# Spin memory loss at a Co/Cu contact: which changes help?

Spin current leaves Co, crosses a depolarising interface and enters Cu. Part of it relaxes inside the interface. This page derives the fraction that arrives in Cu, then asks how that fraction responds when one condition is changed.

## Model and conventions

The interface is replaced by a uniform layer of thickness $t_I$, resistivity $\rho_I$ and spin diffusion length $l_I$. Two numbers describe it:

- the spin-flip parameter $\delta=t_I/l_I$,
- the resistance-area product $r_b=\rho_I t_I$.

Their ratio is the spin resistance of the layer, $r_I=r_b/\delta=\rho_I l_I$. The Cu film has thickness $t$, resistivity $\rho$, spin diffusion length $\lambda$ and spin resistance $r_N=\rho\lambda$.

The $z$ axis points from Co into Cu, with $z=0$ at the boundary between layer and Cu. The spin current density $J=J_\uparrow-J_\downarrow$ is in charge units. The spin accumulation is $V=(V_\uparrow-V_\downarrow)/2$, where $V_{\uparrow,\downarrow}$ are the spin electrochemical potentials written as voltages. Each spin channel has resistivity $2\rho$, so in the steady state

$$J=-\frac{1}{\rho}\frac{dV}{dz},\qquad \frac{d^2V}{dz^2}=\frac{V}{\lambda^2}.$$

The same equations hold in the layer with $\rho_I$ and $l_I$. The premises are diffusive transport, spin-independent resistivities in layer and Cu, continuous $V$ and $J$ at $z=0$, and no spin current through the outer Cu face.

## The transmitted fraction

**Cu.** The closed outer face requires $V\propto\cosh[(t-z)/\lambda]$. Cu therefore loads the interface with the spin resistance

$$R_N=\frac{V(0)}{J(0)}=r_N\coth\frac{t}{\lambda}.$$

**Layer.** With $V_0=V(0)$ and $J_0=J(0)$, the current in the layer is

$$J(z)=J_0\cosh\frac{z}{l_I}-\frac{V_0}{r_I}\sinh\frac{z}{l_I}.$$

At the Co side, $z=-t_I$, this gives $J_{\rm in}=J_0\cosh\delta+(V_0/r_I)\sinh\delta$. Inserting $V_0=R_NJ_0$ yields

$$F=\frac{J_0}{J_{\rm in}}=\frac{r_I}{r_I\cosh\delta+r_N\coth(t/\lambda)\sinh\delta}.$$

Here $J_{\rm in}$ is the net current entering the layer, with backflow into Co already subtracted. All predictions below concern the ratio $F$.

For reasoning, the loss per delivered current is handier:

$$L=\frac{J_{\rm in}-J_0}{J_0}=\frac1F-1=(\cosh\delta-1)+S,\qquad S=\frac{R_N}{r_b}\,\delta\sinh\delta.$$

To leading order in $\delta$,

$$L\simeq\delta^2\left(\frac{R_N}{r_b}+\frac12\right).$$

The first term has a circuit meaning. The accumulation $V_0=R_NJ_0$ drives a leak through a spin-flip conductance per area $\delta^2/r_b$. A large load $R_N$ raises the accumulation and feeds the leak.

## The question

Take a model Co/Cu contact with these assumed parameters: $\delta$ = 0.3, $r_b$ = 500 Ω nm², $\rho$ = 20 nΩ m, $\lambda$ = 300 nm and $t$ = 300 nm. Starting from this contact each time, does $F$ rise or fall, and by how much, when

1. $\delta$ is doubled at fixed $r_b$,
2. $r_b$ is doubled at fixed $\delta$,
3. the Cu thickness is halved,
4. $\rho$ is doubled at fixed $\lambda$,
5. $\rho$ is doubled at fixed product $\rho\lambda$, so that $\lambda$ is halved,
6. the outer Cu face is held at $V=0$ by an ideal spin sink?

## First by reasoning

**1. More spin flips: $F$ falls.** The leak conductance grows as $\delta^2$, so $L$ should grow about fourfold. The full $L$ is a power series in $\delta^2$ with positive coefficients. Doubling $\delta$ multiplies its first term by 4 and each later term by more, so $L$ grows by more than a factor of 4.

**2. A more resistive interface: $F$ rises.** At fixed $\delta$, doubling $r_b$ halves the leak conductance. Thus $S$ halves, while $\cosh\delta-1$ stays. However large $r_b$ becomes, $F$ stays below $1/\cosh\delta$.

**3. Thinner Cu: $F$ falls.** Less Cu is available to relax the spins, so the accumulation rises. The load changes by

$$\frac{\coth(t/2\lambda)}{\coth(t/\lambda)}=1+\frac{1}{\cosh(t/\lambda)},$$

which lies between 1 and 2. $S$ therefore less than doubles.

**4. Higher resistivity at fixed $\lambda$: $F$ falls.** $R_N$ is proportional to $\rho$, so $S$ doubles.

**5. Higher resistivity at fixed $\rho\lambda$: $F$ rises.** Now $r_N$ is unchanged, but the film is twice as thick in units of $\lambda$. The load changes by

$$\frac{\coth(2t/\lambda)}{\coth(t/\lambda)}=\frac{1+\tanh^2(t/\lambda)}{2}<1.$$

Changes 4 and 5 double the same resistivity and have opposite signs. What happens to $\lambda$ decides the answer.

**6. Spin sink behind Cu: $F$ rises.** The condition $V(t)=0$ requires $V\propto\sinh[(t-z)/\lambda]$, so the load becomes $r_N\tanh(t/\lambda)$. It drops by the factor $\tanh^2(t/\lambda)$, and $S$ drops with it.

## Then by calculation

The starting contact has $r_N$ = 6000 Ω nm² and $R_N$ = 7880 Ω nm². This gives $S$ = 1.44, $L$ = 1.48 and $F$ = 0.402. The term $\cosh\delta-1$ contributes 0.0453 to $L$, so most of the loss comes from the accumulation that Cu builds up.

In the table, $F_0$ is the starting value of $F$.

| Change | Factor on $S$ | $L$ | $F$ | $F/F_0$ |
|---|---|---|---|---|
| None | 1 | 1.48 | 0.402 | 1 |
| 1. $\delta$ doubled | 4.18 | 6.20 | 0.139 | 0.345 |
| 2. $r_b$ doubled | 1/2 | 0.765 | 0.567 | 1.41 |
| 3. $t$ halved | 1.65 | 2.42 | 0.293 | 0.727 |
| 4. $\rho$ doubled, $\lambda$ fixed | 2 | 2.92 | 0.255 | 0.633 |
| 5. $\rho$ doubled, $\rho\lambda$ fixed | 0.790 | 1.18 | 0.458 | 1.14 |
| 6. Spin sink behind Cu | 0.580 | 0.880 | 0.532 | 1.32 |

All six signs agree with the reasoning. For change 1, $L$ grows by a factor of 4.18, slightly above the fourfold growth of the leading order.

## Can a larger $r_b$ undo a doubled $\delta$?

Changes 1 and 2 pull in opposite directions. Requiring the starting fraction $F_0$ at $2\delta$ gives

$$r_b'=\frac{2\delta\sinh(2\delta)\,R_N}{1/F_0-\cosh 2\delta}.$$

A positive solution requires $F_0<1/\cosh2\delta$, which this contact satisfies. The result is $r_b'$ = 2320 Ω nm², or 4.63 times the starting value. The leading-order leak $\delta^2/r_b$ alone would suggest a factor of 4. More is needed for two reasons: $\delta\sinh\delta$ grows by a factor of 4.18, and the loss $\cosh\delta-1$, which $r_b$ cannot reduce, grows as well.

Both curves rise with $r_b$, but the one for doubled $\delta$ stays lower throughout and reaches $F_0$ only at $r_b'$. They show $F$ against $r_b$ for $\delta$ = 0.3 and 0.6, with $\rho$ = 20 nΩ m, $\lambda$ = 300 nm and $t$ = 300 nm held fixed.

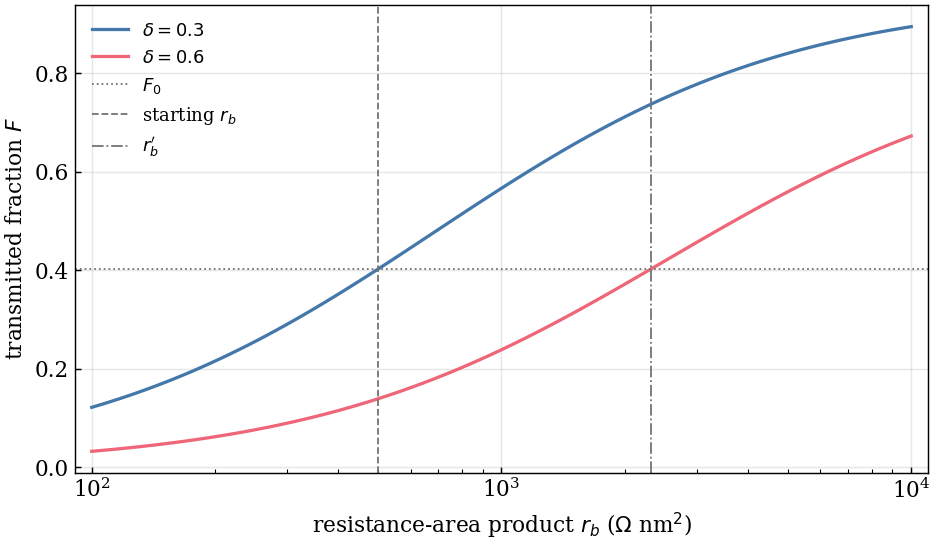

